# Energy of a rectangular shot: a contact pad at 30 kV

## Problem

A contact pad measuring $L_x$ = 6 µm by $L_y$ = 4 µm is written at 30 kV in PMMA on GaAs with a uniform dose $D$ = 300 µC/cm². Use the following model.

- Exposures add linearly, the stack is laterally uniform, and variation with depth in the resist is ignored.
- The absorbed energy per unit volume is proportional to the effective dose $E$, the convolution of the written dose with the kernel

$$K(r)=\sum_k \frac{w_k}{\pi s_k^2}\,e^{-r^2/s_k^2},\qquad \sum_k w_k=1 .$$

- The kernel has two terms with assumed parameters: $s_1$ = 50 nm and $w_1$ = 0.4 for forward scattering, $s_2$ = 2 µm and $w_2$ = 0.6 for backscattering.
- The resist clears where $E\ge E_c$, with an assumed $E_c$ = 120 µC/cm².

All results belong to this model.

**(a)** Derive $E(x,y)$ for a rectangle $x_1<x<x_2$, $y_1<y<y_2$.

**(b)** Evaluate it at the pad's centre, the midpoint of a long edge, a corner, and 1 µm outside that midpoint.

**(c)** Find how far the cleared edge lies from that midpoint, and the dose that removes this offset. Does the corner then clear?

## Solution

### (a) Closed form

Each Gaussian $e^{-r^2/s_k^2}/(\pi s_k^2)$ integrates to 1 over the plane, so $E$ has the unit of $D$. Since $r^2=(x-x')^2+(y-y')^2$, the integral over source points $(x',y')$ in the rectangle factorises term by term:

$$E=D\sum_k w_kX_kY_k,\qquad X_k=\int_{x_1}^{x_2}\frac{e^{-(x-x')^2/s_k^2}}{\sqrt\pi\,s_k}\,dx',$$

and likewise for $Y_k$. Substitute $u=(x-x')/s_k$ and use $\operatorname{erf}z=(2/\sqrt\pi)\int_0^z e^{-u^2}du$:

$$X_k=\frac1{\sqrt\pi}\int_{(x-x_2)/s_k}^{(x-x_1)/s_k}e^{-u^2}du=\frac12\left[\operatorname{erf}\frac{x-x_1}{s_k}-\operatorname{erf}\frac{x-x_2}{s_k}\right].$$

Therefore

$$\boxed{E=\frac D4\sum_k w_k\left[\operatorname{erf}\frac{x-x_1}{s_k}-\operatorname{erf}\frac{x-x_2}{s_k}\right]\left[\operatorname{erf}\frac{y-y_1}{s_k}-\operatorname{erf}\frac{y-y_2}{s_k}\right]}$$

### (b) Values on the pad

Put the origin at the centre, so $x_2=-x_1=L_x/2$ and $y_2=-y_1=L_y/2$. At the edge midpoint $(0,L_y/2)$,

$$X_k=\operatorname{erf}\frac{L_x}{2s_k},\qquad Y_k=\frac12\operatorname{erf}\frac{L_y}{s_k}.$$

The backscatter factors are $X_2$ = 0.966 and $Y_2$ = 0.498, which gives

$E_\text{edge}$ = 300 µC/cm² × (0.4 × 0.500 + 0.6 × 0.481) = 147 µC/cm².

The other points follow in the same way.

| Point | $X_1Y_1$ | $X_2Y_2$ | $E$ (µC/cm²) |
|---|---|---|---|
| Centre | 1.000 | 0.814 | 267 |
| Edge midpoint | 0.500 | 0.481 | 147 |
| Corner | 0.250 | 0.249 | 74.8 |
| 1 µm outside | 0 | 0.231 | 41.7 |

The outside point is exposed by backscattering but stays below $E_c$.

### (c) Edge position and dose

The derivative

$$\frac{dY_k}{dy}=\frac{e^{-(y+L_y/2)^2/s_k^2}-e^{-(y-L_y/2)^2/s_k^2}}{\sqrt\pi\,s_k}$$

is negative for $y>0$, and the same holds for $X_k$ at $x>0$. Thus $E$ falls monotonically with $|x|$ and $|y|$.

Because $E_\text{edge}>E_c$, the cleared edge lies outside the drawn one. Solving $E(0,L_y/2+\delta)=E_c$ numerically gives **$\delta$ = 19.9 nm**.

Since $E\propto D$, the offset vanishes at

$D^*=D\,E_c/E_\text{edge}$ = **246 µC/cm²**.

At this dose the corner receives 61.2 µC/cm², less than $E_c$, so **it does not clear**. Solving $E(L_x/2-t,\,L_y/2-t)=E_c$ at $D^*$ places the contour $\sqrt2\,t$ = 67.0 nm inside the corner along its bisector.

The ratio $E_\text{corner}/E_\text{edge}$ = 0.510 is independent of $D$. No uniform dose on this rectangle therefore puts both the corner and the edge midpoint on the clearing contour.

Where does the resist stop clearing at the edge and at the corner? The plot shows $E$ against the distance $d$ outside the drawn outline, along the normal through the long edge's midpoint and along the corner's bisector, for $D$ = 300 µC/cm² and $D^*$ = 246 µC/cm². Lowering the dose to $D^*$ moves the edge's crossing of $E_c$ from 19.9 nm outside onto the outline, while the corner's crossing, already inside at $D$, retreats to 67.0 nm inside.

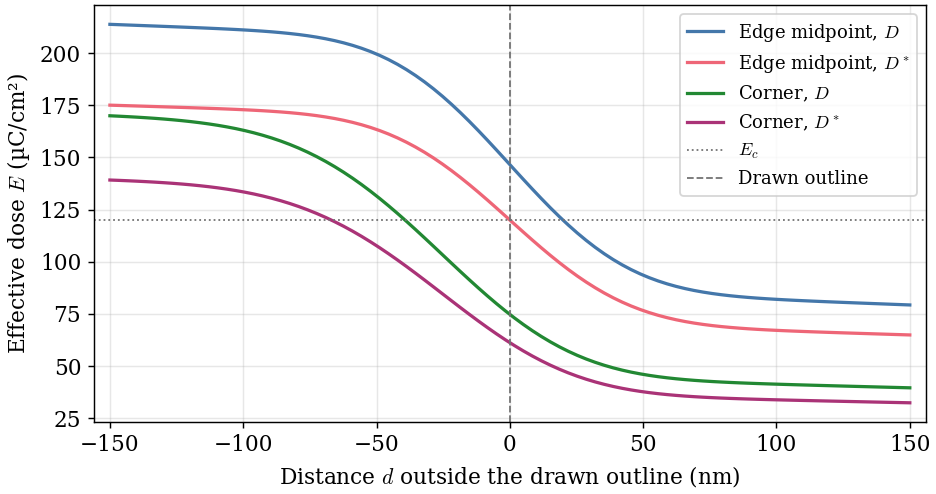

